# The three-body logarithm in a dilute multicomponent Fermi gas

## Model and result

Take $N$ fermions of mass $m$ in a volume $V$ at zero temperature. Each carries an internal label, such as spin, with $\nu$ values called components. Every component fills a Fermi sphere of radius $k_F$ and has density $n_0=k_F^3/6\pi^2$. Thus $N=\nu n_0V$, and the Fermi energy is $E_F=\hbar^2k_F^2/2m$.

Pairs interact through a zero-range s-wave force whose scattering length $a$ is the same for all components. Each triple also feels a contact potential $g_3\,\delta(\mathbf r_1-\mathbf r_2)\,\delta(\mathbf r_1-\mathbf r_3)$, counted as of order $a^4$. We follow the state that grows out of the free Fermi sea, order by order in $k_F|a|\ll1$.

We will show that the fourth-order energy per particle contains

$$\frac{\Delta E}{N}=(\nu-1)(\nu-2)\,\frac{16\,w}{27\pi^3}\,(k_Fa)^4\ln(k_F\ell)\,E_F,\qquad w\equiv4\pi-3\sqrt3, \tag{1}$$

where the length $\ell$ is fixed by the contact parameter $g_3$. Since $\ln(k_F\ell)=\ln(k_F|a|)+\ln(\ell/|a|)$, the coefficient of the non-analytic term $(k_Fa)^4\ln(k_F|a|)$ is independent of $\ell$. Equation (1) is stated up to a plain fourth-order term, a $\nu$-dependent number times $(k_Fa)^4E_F$.

Both derivations use units with $\hbar=m=1$. A contact coupling among $j$ particles then has dimension $(\text{length})^{3j-5}$, so virtual momenta of size $p$ contribute to it in proportion to $a^4p^{9-3j}$ at fourth order. For $j\ge4$ this falls off at large $p$. For $j=3$ every decade of $p$ contributes equally, which produces a logarithm. The case $j=2$ is summed in Eq. (2) below and contains none.

## Route 1: repeated collisions in momentum space

### The pair amplitude

Let a pair have energy $-\kappa^2$ in its centre-of-mass frame, and put $g=4\pi a$. The Lippmann–Schwinger equation for a contact force is a geometric series. Fixing its sum $t$ to equal $g$ at $\kappa=0$ gives

$$\frac1t=\frac1g+\int\!\frac{d^3k}{(2\pi)^3}\left[\frac1{k^2+\kappa^2}-\frac1{k^2}\right]=\frac{1-a\kappa}{4\pi a}. \tag{2}$$

The three-to-three amplitude $T_3$ is $g_3$ plus a sum over chains of such pair collisions. Successive collisions involve different pairs, because $t$ already sums the repeats. There are 3 choices for the first pair and 2 for each later one.

For virtual momenta $p\gg k_F$ the intermediate states are unoccupied. Keeping the incoming momenta would add powers of $k_F/p$, which remove the logarithm. We therefore set the external momenta to zero and integrate from $k_F$ to a cutoff $\Lambda$, with $k_F\ll\Lambda\ll1/|a|$. Each intermediate state supplies a factor $-1/(\text{kinetic energy})$.

A chain of two collisions has no free momentum to integrate, and a chain of five or more starts at $a^5$. Chains of three and four remain.

### Three collisions

The first collision produces momenta $(\mathbf p,-\mathbf p,0)$, with energy $p^2$. In the second, one fast particle is a spectator with energy $p^2/2$, and the colliding pair carries centre-of-mass energy $p^2/4$. The total energy is zero, so $\kappa=\sqrt3\,p/2$ and

$$t(p)=g\left(1+\frac{\sqrt3}{2}ap+\dots\right).$$

The last collision must bring all three particles to rest, so the state before it again has energy $p^2$. The $3\cdot2\cdot2=12$ chains give

$$T^{(3)}=12g^2\int\!\frac{d^3p}{(2\pi)^3}\frac{t(p)}{p^4}=\frac{6g^2}{\pi^2}\int_{k_F}^{\Lambda}\frac{t(p)}{p^2}\,dp .$$

The $a^3$ part converges at large $p$. The $a^4$ part is

$$T^{(3)}_{\log}=\frac{3\sqrt3\,g^3a}{\pi^2}\ln\frac{\Lambda}{k_F}=192\sqrt3\,\pi a^4\ln\frac{\Lambda}{k_F}. \tag{3}$$

### Four collisions

At order $a^4$ each $t$ now equals $g$. Up to relabelling, the intermediate states are $(\mathbf p,-\mathbf p,0)$, $(\mathbf p,\mathbf q,-\mathbf p-\mathbf q)$ and $(0,\mathbf q,-\mathbf q)$. The 24 chains, each with three negative factors, give

$$T^{(4)}=-24g^4\int\!\frac{d^3p\,d^3q}{(2\pi)^6}\,\frac1{p^2\,(p^2+q^2+\mathbf p\cdot\mathbf q)\,q^2}.$$

The average of the middle factor over the angle between $\mathbf p$ and $\mathbf q$ is

$$\frac1{2pq}\ln\frac{p^2+pq+q^2}{p^2-pq+q^2}.$$

With $q=xp$, the logarithmic part becomes

$$T^{(4)}_{\log}=-\frac{3g^4}{\pi^4}\,J\int_{k_F}^{\Lambda}\frac{dp}{p},\qquad J=\int_0^\infty\frac{dx}{x}\ln\frac{1+x+x^2}{1-x+x^2}.$$

The integral $J$ converges at both ends, so extending the range of $x$ to $(0,\infty)$ leaves the coefficient of the logarithm unchanged. The substitution $x\to1/x$ shows that $J$ is twice the integral from 0 to 1. There we write $1\pm x+x^2=(1\mp x^3)/(1\mp x)$ and use

$$\int_0^1\frac{\ln(1-x)}{x}dx=-\frac{\pi^2}{6},\qquad\int_0^1\frac{\ln(1+x)}{x}dx=\frac{\pi^2}{12}.$$

Replacing $x$ by $x^3$ inside either logarithm divides its integral by 3. Hence $J=2(1-\tfrac13)(\pi^2/6+\pi^2/12)=\pi^2/3$, and

$$T^{(4)}_{\log}=-256\pi^2a^4\ln\frac{\Lambda}{k_F}. \tag{4}$$

### Removing the cutoff and filling the Fermi sea

Pure powers of $\Lambda$ are absorbed into $g_3$. Adding Eqs. (3) and (4) to what remains gives

$$T_3=g_3(\Lambda)-64\pi w\,a^4\ln\frac{\Lambda}{k_F}.$$

The amplitude cannot depend on the arbitrary cutoff, so $\Lambda\,dg_3/d\Lambda=64\pi w\,a^4$. The solution is $g_3(\Lambda)=64\pi w\,a^4\ln(\Lambda\ell)$, whose integration constant defines $\ell$. Then

$$T_3=64\pi w\,a^4\ln(k_F\ell). \tag{5}$$

An occupied triple of three different components shifts the energy by $T_3/V^2$. If two particles share a component, the direct and exchange terms cancel, because Eq. (5) is independent of their momenta. There are $\binom\nu3(n_0V)^3$ contributing triples, so

$$\frac{\Delta E}{N}=\frac{(\nu-1)(\nu-2)}{6}\,n_0^2\,T_3=(\nu-1)(\nu-2)\frac{8w}{27\pi^3}\,k_F^6a^4\ln(k_F\ell).$$

With $E_F=k_F^2/2$, this is Eq. (1).

## Route 2: a boundary-value problem in position space

### Coordinates and boundary condition

For three particles of different components define

$$\mathbf r=\mathbf r_2-\mathbf r_3,\qquad\mathbf y=\frac2{\sqrt3}\left(\mathbf r_1-\frac{\mathbf r_2+\mathbf r_3}{2}\right),\qquad r=R\cos\theta,\quad y=R\sin\theta .$$

The relative kinetic energy is $-(\nabla_r^2+\nabla_y^2)$, and the relative volume element is $(3\sqrt3/8)\,d^3r\,d^3y$. The size of the triple, $R^2=\tfrac23\sum_{i<j}|\mathbf r_i-\mathbf r_j|^2$, is the same whichever pair is singled out.

For $|a|\ll R\ll1/k_F$ we solve the zero-energy Schrödinger equation, which is Laplace's equation in six dimensions. The pair force enters through the Bethe–Peierls boundary condition: as $r\to0$,

$$\psi\to\frac Ar+B,\qquad A=-aB .$$

Normalise the unperturbed wave to 1 and add one scattered wave for each pair, written in that pair's coordinates:

$$\psi=1+\sum_{i=1}^3\frac{u(R,\theta_i)}{r_i\,y_i}.$$

Laplace's equation reduces to $(\partial_r^2+\partial_y^2)u=0$, a planar potential problem with polar coordinates $(R,\theta)$. Regularity at $y=0$ requires $u(R,0)=0$.

When one pair touches, its angle is $\pi/2$ and $\partial_r=-R^{-1}\partial_\theta$. The other two pairs then have $r_i=\sqrt3R/2$ and $y_i=R/2$, so their angle is $\pi/6$. Therefore

$$A=\frac{u(R,\pi/2)}{R},\qquad B=1-\frac{\partial_\theta u(R,\pi/2)}{R^2}+\frac8{\sqrt3}\,\frac{u(R,\pi/6)}{R^2},$$

and the boundary condition reads

$$u(R,\tfrac\pi2)=-aR+\frac aR\left[\partial_\theta u(R,\tfrac\pi2)-\frac8{\sqrt3}\,u(R,\tfrac\pi6)\right]. \tag{6}$$

### Solving order by order

Write $u=u_1+u_2+\dots$ with $u_n\propto a^n$. Equation (6) gives the boundary value of each order from the preceding one. The harmonic functions that vanish at $\theta=0$ and scale as a power of $R$ are $R^{-s}\sin s\theta$, replaced by $\theta$ when $s=0$. The first three steps are:

| Order | Value at $\theta=\pi/2$ | Solution |
|---|---|---|
| 1 | $-aR$ | $u_1=-aR\sin\theta$ |
| 2 | $\dfrac{4a^2}{\sqrt3}$ | $u_2=\dfrac{8a^2}{\sqrt3\,\pi}\,\theta$ |
| 3 | $\dfrac{8a^3}{\sqrt3\,\pi R}\left(1-\dfrac{4\pi}{3\sqrt3}\right)$ | $u_3=-\dfrac{8wa^3}{9\pi}\,\dfrac{\sin\theta}{R}$ |

Inserting $u_3$ into Eq. (6) demands

$$u_4(R,\tfrac\pi2)=\frac{32\,w\,a^4}{9\sqrt3\,\pi R^2}.$$

The power-law candidate $R^{-2}\sin2\theta$ vanishes at $\theta=\pi/2$ and cannot supply this value. The derivative of $R^{-s}\sin s\theta$ with respect to $s$ is also harmonic, and at $s=2$ it does not vanish on that boundary. It yields

$$u_4=\frac{\gamma}{R^2}\left[\sin2\theta\,\ln\frac R{R_0}-\theta\cos2\theta\right],\qquad \gamma=\frac{64\,w\,a^4}{9\sqrt3\,\pi^2}. \tag{7}$$

Changing $R_0$ adds a multiple of $R^{-2}\sin2\theta$, which the fourth-order boundary condition leaves free. The length $R_0$ is thus a separate parameter, set by the three-body interaction at small $R$.

Since $ry=\tfrac12R^2\sin2\theta$, the three pairs together contribute $6\gamma\ln(R/R_0)/R^4$ to $\psi$.

### From the wave function to the energy

Split $\ln(R/R_0)=\ln(k_FR)-\ln(k_FR_0)$. With the first part, the fourth-order problem at $R\sim1/k_F$ contains no length besides $1/k_F$ and the prefactor $a^4$. By dimensional analysis it gives a plain fourth-order term. The second part adds

$$\delta\psi=\frac b{R^4},\qquad b=-6\gamma\ln(k_FR_0),$$

multiplied by the value of the free many-body wave function $\Psi_0$ where the three particles coincide. Terms of $\Psi_0$ with further powers of $k_FR$ give less singular contributions at this order.

Apply Green's identity to the Schrödinger equations for $\Psi_0$ and $\Psi_0+\delta\Psi$, excluding a small sphere around each triple coincidence. To first order in $b$, the energy shift is the surface integral of $\Psi_0^*\,\partial_R\delta\Psi$. Terms less singular than $R^{-4}$ drop out as the sphere shrinks. A sphere in six dimensions has area $\pi^3R^5$, so

$$\Delta E=\frac{3\sqrt3}{8}\,\pi^3R^5\left(-\frac{4b}{R^5}\right)P=64\pi w\,a^4\ln(k_FR_0)\,P .$$

Here $P$ is the expectation value in $\Psi_0$ of $\sum_{i<j<k}\delta(\mathbf r_i-\mathbf r_j)\,\delta(\mathbf r_i-\mathbf r_k)$. A Slater determinant vanishes when two particles of one component coincide, and different components are uncorrelated in it. Hence $P=V\nu(\nu-1)(\nu-2)n_0^3/6$. Dividing by $N=\nu n_0V$ gives

$$\frac{\Delta E}{N}=(\nu-1)(\nu-2)\frac{16\,w}{27\pi^3}\,(k_Fa)^4\ln(k_FR_0)\,E_F .$$

This is Eq. (1) with $R_0$ in place of $\ell$. Both routes describe the same energy, so the two lengths differ by a numerical factor, whose logarithm belongs to the plain term.

## What each route assumes

**Both routes** assume three dimensions, zero temperature, equal populations, equal masses and one scattering length. They take a zero-range pair force and expand about the normal Fermi sea in $k_F|a|\ll1$. Neither determines $\ell$ from $a$. In both, the logarithm needs three different components at one point, so it is absent for $\nu=2$.

**Route 1** assumes that the collision series can be ordered in powers of $a$ within the window $k_F\ll p\ll1/|a|$. It takes momenta of order $k_F$, where Pauli blocking acts, to give a finite contribution. It also requires that $g_3(\Lambda)$ cancel the cutoff dependence.

**Route 2** uses no momentum cutoff. It assumes the Bethe–Peierls condition and a window $|a|\ll R\ll1/k_F$ in which the zero-energy equation holds. It takes the interior to act through the single length $R_0$, and the surrounding gas to give a finite contribution with the single scale $1/k_F$.

## Example: a six-component gas

Consider a model of $^{173}$Yb with $\nu=$ 6, mass 173 amu and $k_Fa=$ 0.15. We assume $a=$ 10 nm and $\ell/|a|=$ 1, so results that depend on these choices belong to the model. The total density is 3.42 × 10¹⁴ cm⁻³, and $E_F/k_B=$ 3.15 × 10⁻⁷ K.

For comparison, the first-order energy is $g/V$ for each pair of different components. Per particle this is $g(\nu-1)n_0/2=(2/3\pi)(\nu-1)\,k_Fa\,E_F$.

| Contribution | Energy per particle divided by $E_F$ |
|---|---|
| Free gas | 3/5 |
| First order | 0.159 |
| Logarithmic term, Eq. (1) | −0.00271 |

The logarithmic term is negative because $w>0$ and $k_F\ell<1$. Its magnitude is 1.7 percent of the first-order term, or 8.53 × 10⁻¹⁰ K per particle in temperature units. Doubling $\ell$ changes it to −0.00172 $E_F$, so its value at a single density depends on the three-body parameter.

The density dependence separates the logarithm from that parameter. Plotted against $\ln k_F$ at fixed $a$ and $\ell$, the fourth-order energy per particle divided by $(k_Fa)^4E_F$ is a straight line. Its slope is $16w(\nu-1)(\nu-2)/27\pi^3=$ 2.82 for this gas, whatever the value of $\ell$.

The three lines for $\nu=$ 6 run parallel: each doubling of $\ell$ raises the line by 1.95 and leaves its slope unchanged. They show Eq. (1), without the plain fourth-order term, divided by $(k_Fa)^4E_F$ and plotted against $k_Fa$ on a logarithmic axis for $\ell=a/2$, $a$ and $2a$. The slope depends only on the number of components, and the line for $\nu=3$ and $\ell=a$ is one tenth as steep.

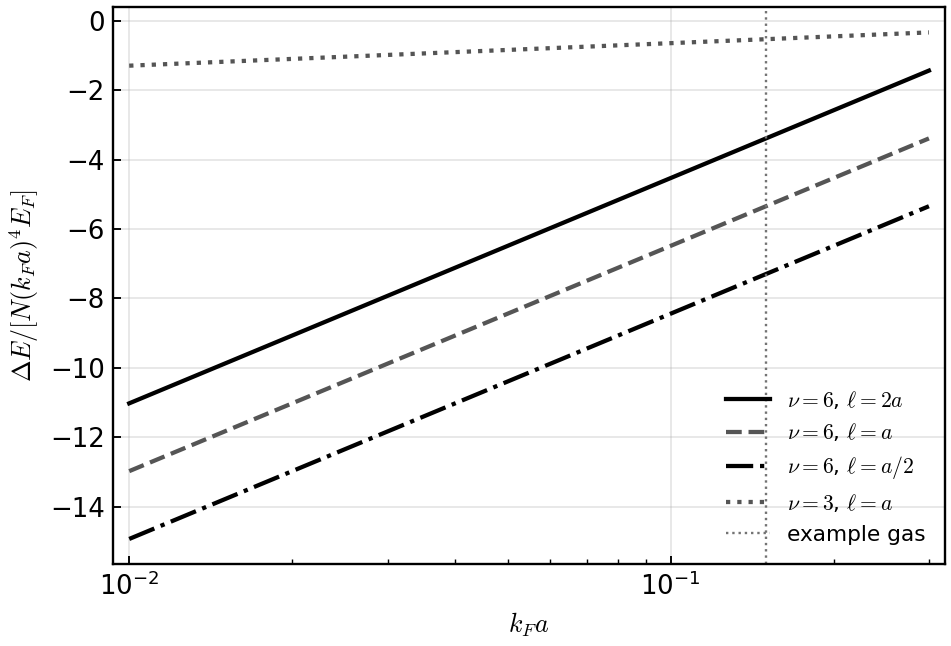

